# Where are the Stokes parameters in the photon polarisation tensor?

**Question.** I couple the polarisation vector of a beam along $z$ to its complex conjugate, $[\mathbf e\otimes\mathbf e^*]_{KQ}$. Which of the nine components survive, and how do they depend on the Stokes parameters? Two things puzzle me. My rank-2 part does not vanish for unpolarised light, and I get $S_1+iS_2$ from the vectors but $S_1-iS_2$ from the photon density matrix. I need the numbers for 633 nm light, polarised along $x$, that has passed a quartz quarter-wave plate with its fast axis at 22.5° to $x$.

## Answer

**Conventions.** The axes $x,y,z$ are right-handed. A mode of the beam is a plane wave with field proportional to $\mathrm{Re}\{\mathbf e\exp[i(kz-\omega t)]\}$, where $\mathbf e\cdot\mathbf e^*=1$ and $e_z=0$. The dot product includes no conjugation. The beam is an incoherent mixture of such modes, and $\langle\dots\rangle$ is the average weighted with their shares of the photons.

The spherical basis vectors and the spherical components of a vector $\mathbf a$ are

$$\mathbf u_{\pm1}=\mp\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad \mathbf u_0=\hat{\mathbf z},\qquad a_q=\mathbf u_q\cdot\mathbf a .$$

A mode with $\mathbf e=\mathbf u_{+1}$ has helicity $+1$. With Clebsch–Gordan coefficients in the Condon–Shortley convention, the polarisation tensor is

$$E_{KQ}=\big\langle[\mathbf e\otimes\mathbf e^*]_{KQ}\big\rangle,\qquad [\mathbf a\otimes\mathbf b]_{KQ}=\sum_{q,q'}\langle 1q\,1q'|KQ\rangle\,a_q b_{q'} .$$

Here $(e^*)_q=\mathbf u_q\cdot\mathbf e^*$ is a component of the conjugated vector, so $(e^*)_q=(-1)^q(e_{-q})^*$. The rank-1 part is called the orientation and the rank-2 part the alignment.

### Problem 1. Coupling two vectors

*Write out $[\mathbf a\otimes\mathbf b]_{KQ}$ for arbitrary complex vectors, and put the $Q=0$ components into Cartesian form.*

**Solution.** Inserting the coefficients for $1\otimes1$ gives

$$\begin{aligned}
[\mathbf a\otimes\mathbf b]_{00}&=(a_1b_{-1}-a_0b_0+a_{-1}b_1)/\sqrt3,\\
[\mathbf a\otimes\mathbf b]_{10}&=(a_1b_{-1}-a_{-1}b_1)/\sqrt2,\\
[\mathbf a\otimes\mathbf b]_{1,\pm1}&=\pm(a_{\pm1}b_0-a_0b_{\pm1})/\sqrt2,\\
[\mathbf a\otimes\mathbf b]_{20}&=(a_1b_{-1}+2a_0b_0+a_{-1}b_1)/\sqrt6,\\
[\mathbf a\otimes\mathbf b]_{2,\pm1}&=(a_{\pm1}b_0+a_0b_{\pm1})/\sqrt2,\\
[\mathbf a\otimes\mathbf b]_{2,\pm2}&=a_{\pm1}b_{\pm1}.
\end{aligned}\tag{1}$$

The products needed for $Q=0$ are $a_0b_0=a_zb_z$ and

$$a_{\pm1}b_{\mp1}=-\tfrac12\left[a_xb_x+a_yb_y\mp i(\mathbf a\times\mathbf b)_z\right].$$

Their sum and difference give

$$[\mathbf a\otimes\mathbf b]_{00}=-\frac{\mathbf a\cdot\mathbf b}{\sqrt3},\quad
[\mathbf a\otimes\mathbf b]_{10}=\frac{i(\mathbf a\times\mathbf b)_z}{\sqrt2},\quad
[\mathbf a\otimes\mathbf b]_{20}=\frac{3a_zb_z-\mathbf a\cdot\mathbf b}{\sqrt6}.\tag{2}$$

Transversality has not been used, so (2) holds for any choice of the quantisation axis.

### Problem 2. The Stokes parameters and their bound

*Define the normalised Stokes parameters by*

$$S_1=\langle|e_x|^2-|e_y|^2\rangle,\qquad S_2=2\,\mathrm{Re}\langle e_x^*e_y\rangle,\qquad S_3=2\,\mathrm{Im}\langle e_x^*e_y\rangle .$$

*Find the set of values that they can take.*

**Solution.** With these signs, $S_1=1$ is linear polarisation along $x$, $S_2=1$ is linear polarisation along $\hat{\mathbf x}+\hat{\mathbf y}$, and $S_3=1$ is helicity $+1$. The coherence matrix $J_{ij}=\langle e_ie_j^*\rangle$, with $i,j\in\{x,y\}$, is Hermitian and has unit trace. The definitions therefore fix it:

$$J=\frac12\begin{pmatrix}1+S_1&S_2-iS_3\\ S_2+iS_3&1-S_1\end{pmatrix}.\tag{3}$$

Define the degree of polarisation $P=(S_1^2+S_2^2+S_3^2)^{1/2}$. Then $\det J=(1-P^2)/4$, and the eigenvalues of $J$ are $(1\pm P)/2$. For any vector $\mathbf v$ we have $\mathbf v^\dagger J\mathbf v=\langle|\mathbf v^*\cdot\mathbf e|^2\rangle\ge0$, so neither eigenvalue is negative:

$$S_1^2+S_2^2+S_3^2\le1.\tag{4}$$

Conversely, take any point of this ball and mix the two eigenvectors of (3) with the weights $(1\pm P)/2$. That beam has the chosen Stokes parameters, so the whole ball is allowed. At $P=1$ one weight vanishes and the polarisation state is pure. At $P=0$ the weights are equal, which defines unpolarised light.

### Problem 3. The tensor of a beam along $z$

*Express all nine $E_{KQ}$ through the Stokes parameters, and find the sum of their squared moduli.*

**Solution.** Put $\mathbf a=\mathbf e$ and $\mathbf b=\mathbf e^*$. Each term of a $Q=\pm1$ component in (1) contains $a_0$ or $b_0$, and both are zero for a transverse wave. This removes four components.

For $Q=0$ use (2) with $\mathbf e\cdot\mathbf e^*=1$, $e_z=0$ and

$$\langle(\mathbf e\times\mathbf e^*)_z\rangle=J_{xy}-J_{yx}=-iS_3 .$$

For $Q=\pm2$ the last line of (1) gives

$$E_{2,\pm2}=\tfrac12\langle(e_x\pm ie_y)(e_x^*\pm ie_y^*)\rangle=\tfrac12\left[J_{xx}-J_{yy}\pm i(J_{xy}+J_{yx})\right].$$

With (3), the result is

$$\boxed{\begin{gathered}E_{00}=-\frac1{\sqrt3},\qquad E_{10}=\frac{S_3}{\sqrt2},\qquad E_{20}=-\frac1{\sqrt6},\\ E_{2,\pm2}=\frac{S_1\pm iS_2}{2},\qquad E_{1,\pm1}=E_{2,\pm1}=0.\end{gathered}}\tag{5}$$

Normalisation fixes $E_{00}$, and normalisation together with transversality fixes $E_{20}$. Circular polarisation enters rank 1, and linear polarisation enters rank 2.

Define the degree of linear polarisation $L=(S_1^2+S_2^2)^{1/2}$. Summing rank by rank,

$$\sum_{K,Q}|E_{KQ}|^2=\frac13+\frac{S_3^2}{2}+\left(\frac16+\frac{L^2}{2}\right)=\frac{1+P^2}{2}=\mathrm{Tr}\,J^2.\tag{6}$$

By (4), this sum lies between $1/2$ for unpolarised light and $1$ for a pure state.

### Problem 4. The unit-trace state multipoles

*Treat $\mathbf e$ as a spin-1 state with amplitudes $c_m=\mathbf u_m^*\cdot\mathbf e$ and density matrix $\rho_{mm'}=\langle c_mc_{m'}^*\rangle$. Its state multipoles are defined by*

$$\rho_{KQ}=\sum_{m,m'}(-1)^{1-m'}\langle 1m\,1\,{-m'}|KQ\rangle\,\rho_{mm'} .$$

*Relate them to $E_{KQ}$.*

**Solution.** The basis $\mathbf u_m$ is orthonormal, so $\mathrm{Tr}\,\rho=1$. Since $\mathbf u_m^*=(-1)^m\mathbf u_{-m}$, the amplitudes obey $c_m^*=(e^*)_m$ and $c_{m'}=(-1)^{m'}e_{-m'}$. Conjugate the definition and use the reality of the coefficients:

$$\rho_{KQ}^*=-\sum_{m,m'}\langle 1m\,1\,{-m'}|KQ\rangle\,\big\langle(e^*)_m\,e_{-m'}\big\rangle=-\big\langle[\mathbf e^*\otimes\mathbf e]_{KQ}\big\rangle .$$

By (1), exchanging the two vectors multiplies rank $K$ by $(-1)^K$. Hence $\rho_{KQ}=(-1)^{K+1}E_{KQ}^*$, and (5) becomes

$$\rho_{00}=\frac1{\sqrt3},\qquad \rho_{10}=\frac{S_3}{\sqrt2},\qquad \rho_{20}=\frac1{\sqrt6},\qquad \rho_{2,\pm2}=-\frac{S_1\mp iS_2}{2}.\tag{7}$$

Your two combinations thus belong to two objects related by complex conjugation and a sign, with equal moduli.

The diagonal elements of $\rho$ are $\langle|c_{\pm1}|^2\rangle=(1\pm S_3)/2$ and $\langle|c_0|^2\rangle=0$. The mean spin along the beam is therefore $\hbar S_3$ per photon.

### Problem 5. Turning the axes

*(a) How do the Stokes parameters change when the axes are turned about $z$? (b) Find the alignment along an arbitrary direction, and compare unpolarised with linearly polarised light.*

**Solution.** (a) Turn the axes by $\gamma$, from $x$ towards $y$. Then $e_x'\pm ie_y'=\exp(\mp i\gamma)(e_x\pm ie_y)$, and the components of $\mathbf e^*$ transform in the same way. Each term of (1) has $q+q'=Q$, so $E'_{KQ}=\exp(-iQ\gamma)E_{KQ}$. By (5),

$$S_1'+iS_2'=\exp(-2i\gamma)\,(S_1+iS_2),\qquad S_3'=S_3.\tag{8}$$

(b) Let $A(\mathbf n)$ be the value of $E_{20}$ when the real unit vector $\mathbf n$ is the quantisation axis. From (2),

$$A(\mathbf n)=\frac{3\langle|\mathbf n\cdot\mathbf e|^2\rangle-1}{\sqrt6}.\tag{9}$$

If $\mathbf n$ has polar angle $\vartheta$ and azimuth $\varphi$ about the beam, (3) gives

$$\langle|\mathbf n\cdot\mathbf e|^2\rangle=\tfrac12\sin^2\vartheta\,\left(1+S_1\cos2\varphi+S_2\sin2\varphi\right).\tag{10}$$

For linear light $\mathbf e$ can be taken real, and $\mathbf n\cdot\mathbf e=\cos\chi$, with $\chi$ the angle between the two vectors. For unpolarised light (10) reduces to $\tfrac12\sin^2\vartheta$. With the Legendre polynomial $P_2(t)=(3t^2-1)/2$, the two cases are

$$A_{\rm lin}=\frac{2}{\sqrt6}P_2(\cos\chi),\qquad A_{\rm unpol}=-\frac1{\sqrt6}P_2(\cos\vartheta).$$

The first is axially symmetric about $\mathbf e$, the second about the beam direction $\hat{\mathbf k}=\hat{\mathbf z}$. Along their respective axes,

$$\boxed{A_{\rm unpol}(\hat{\mathbf k})=-\tfrac12\,A_{\rm lin}(\mathbf e).}\tag{11}$$

**Unpolarised light is aligned along $\mathbf k$, with minus one half of the alignment that linear light has along $\mathbf e$.** It is an equal mixture of $x$- and $y$-polarised light. Both polarisations are perpendicular to $\mathbf k$, so each brings the factor $P_2(0)=-1/2$, while their $Q=\pm2$ components cancel.

Rotations act unitarily within each rank. The rank-2 contribution to (6) is therefore at least $1/6$ in every frame, and no choice of axes removes it.

For a general beam write $S_1+iS_2=L\exp(2i\psi)$. The bracket in (10) becomes $1+L\cos2(\varphi-\psi)$. The transverse directions $\varphi=\psi$ and $\varphi=\psi+\pi/2$ and the beam axis then have the alignments

$$A_\parallel=\frac{1+3L}{2\sqrt6},\qquad A_\perp=\frac{1-3L}{2\sqrt6},\qquad A_z=-\frac1{\sqrt6},\tag{12}$$

which add up to zero.

### Problem 6. A retarder at any angle

*Light of vacuum wavelength $\lambda$, polarised along $x$, falls normally on a plate of thickness $d$. Model the plate as a linear retarder without absorption, reflection or optical activity. Its fast axis lies at the angle $\beta$ from $x$ towards $y$, and the slow index exceeds the fast one by $\Delta n$. Find the Stokes parameters behind it.*

**Solution.** The fast and slow directions are $\mathbf f=(\cos\beta,\sin\beta)$ and $\mathbf s=(-\sin\beta,\cos\beta)$, so $\hat{\mathbf x}=\cos\beta\,\mathbf f-\sin\beta\,\mathbf s$. With our sign of the exponent, the slow component gains the extra phase $\delta=2\pi\,\Delta n\,d/\lambda$. Up to a common phase the emerging vector is

$$\mathbf e=\cos\beta\,\mathbf f-\exp(i\delta)\sin\beta\,\mathbf s.\tag{13}$$

In the axes $(\mathbf f,\mathbf s)$ the definitions of Problem 2 give

$$S_1'=\cos2\beta,\qquad S_2'=-\sin2\beta\cos\delta,\qquad S_3'=-\sin2\beta\sin\delta .$$

Inverting (8) with $\gamma=\beta$ returns us to the laboratory axes:

$$\begin{aligned}S_1&=\cos^22\beta+\sin^22\beta\cos\delta,\\ S_2&=\sin2\beta\cos2\beta\,(1-\cos\delta),\\ S_3&=-\sin2\beta\sin\delta.\end{aligned}\tag{14}$$

### Problem 7. Your quarter-wave plate

*Take $\lambda$ = 633 nm and $\beta$ = 22.5°. Represent the quartz plate by the retarder of Problem 6 with an assumed, wavelength-independent $\Delta n$ = 0.009. Find the tensor (a) for monochromatic light and the thinnest quarter-wave plate, and (b) for a plate with central retardance $\delta_N=(4N+1)\pi/2$ and photons spread uniformly in wavenumber over a relative full width $w$ about $2\pi/\lambda$. Assume $N$ = 20 and $w$ = 0.02.*

**Solution.** (a) The condition $\delta=\pi/2$ gives the model plate a thickness $d=\lambda/(4\Delta n)$ = 17.6 µm. The polarisation depends on $\lambda$, $d$ and $\Delta n$ through $\delta$, so the following values hold for any assumed $\Delta n$ once the plate is quarter-wave. With $\sin2\beta=\cos2\beta=1/\sqrt2$, equations (14) and (5) give

$$(S_1,S_2,S_3)=\left(\tfrac12,\tfrac12,-\tfrac1{\sqrt2}\right),\qquad E_{10}=-\tfrac12,\qquad E_{2,\pm2}=\frac{1\pm i}{4}.$$

The ranks 0, 1 and 2 contribute $1/3$, $1/4$ and $5/12$ to (6). These add up to $1$, as required for a pure state.

By (13), the field at a fixed point follows $\cos\beta\cos\omega t\,\mathbf f-\sin\beta\sin\omega t\,\mathbf s$. This is an ellipse with its major axis along the fast axis and an axis ratio $\tan\beta$ = 0.414. The share of photons with helicity $-1$ is $(1-S_3)/2$ = 0.854.

(b) This model plate is $4N+1$ times as thick, 1.42 mm. The retardance is proportional to the wavenumber, so $\delta=\delta_N(1+wu)$ with $u$ uniform between $-1/2$ and $1/2$. Then

$$\langle\exp(i\delta)\rangle=\int_{-1/2}^{1/2}\exp[i\delta_N(1+wu)]\,du=ig,\qquad g=\frac{\sin\eta}{\eta},\qquad \eta=\frac{w\delta_N}{2}.$$

Here $\eta$ = 1.27 and $g$ = 0.751. The Stokes parameters are linear in $J$, so (14) is averaged by inserting $\langle\cos\delta\rangle=0$ and $\langle\sin\delta\rangle=g$. This leaves $S_1$ and $S_2$ as in (a) and multiplies $S_3$ by $g$.

| Quantity | (a) thin plate, one wavelength | (b) thick model plate, band |
|---|---|---|
| $S_1$ | 0.500 | 0.500 |
| $S_2$ | 0.500 | 0.500 |
| $S_3$ | -0.707 | -0.531 |
| $P$ | 1.000 | 0.884 |
| $E_{00}$ | -0.577 | -0.577 |
| $E_{10}$ | -0.500 | -0.376 |
| $E_{20}$ | -0.408 | -0.408 |
| $E_{2,\pm2}$ | 0.250 ± 0.250 $i$ | 0.250 ± 0.250 $i$ |
| $\sum\lvert E_{KQ}\rvert^2$ | 1.000 | 0.891 |

The spread of wavelengths reduces the orientation and moves the beam into the interior of the ball (4), while the rank-2 part is the same in both cases. Both beams have $L=1/\sqrt2$ and $\psi=\beta$. By (12), their alignment is 0.637 along the fast axis, -0.229 along the slow axis and -0.408 along the beam, the last being the value that unpolarised light has too.

The beam behind the plate ($L=1/\sqrt2$ in both cases) is compared with unpolarised and with linear light in the figure, which shows the alignment (9) as $\mathbf n$ tilts from the beam axis into the transverse plane at fixed azimuth. All curves start at $-1/\sqrt6$, whatever the polarisation, and the one for linear light ends at $2/\sqrt6$ along $\mathbf e$, in agreement with (11). The curves towards the fast axis ($\varphi=\beta$) and the slow axis ($\varphi=\beta+\pi/2$) lie equally far above and below that of unpolarised light, which itself rises to 0.204 perpendicular to the beam.

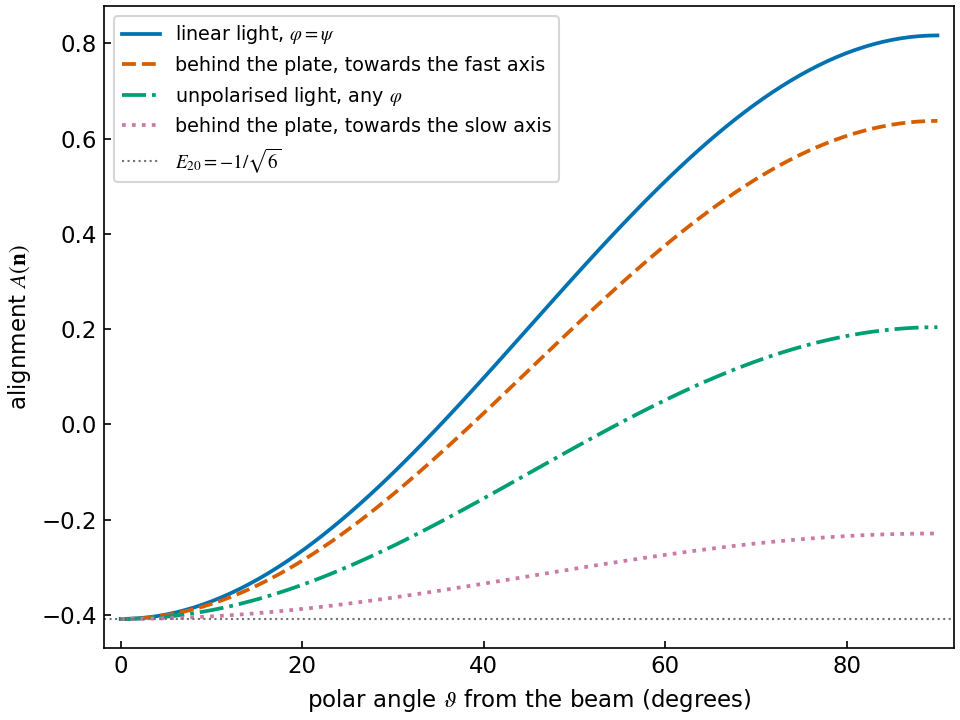

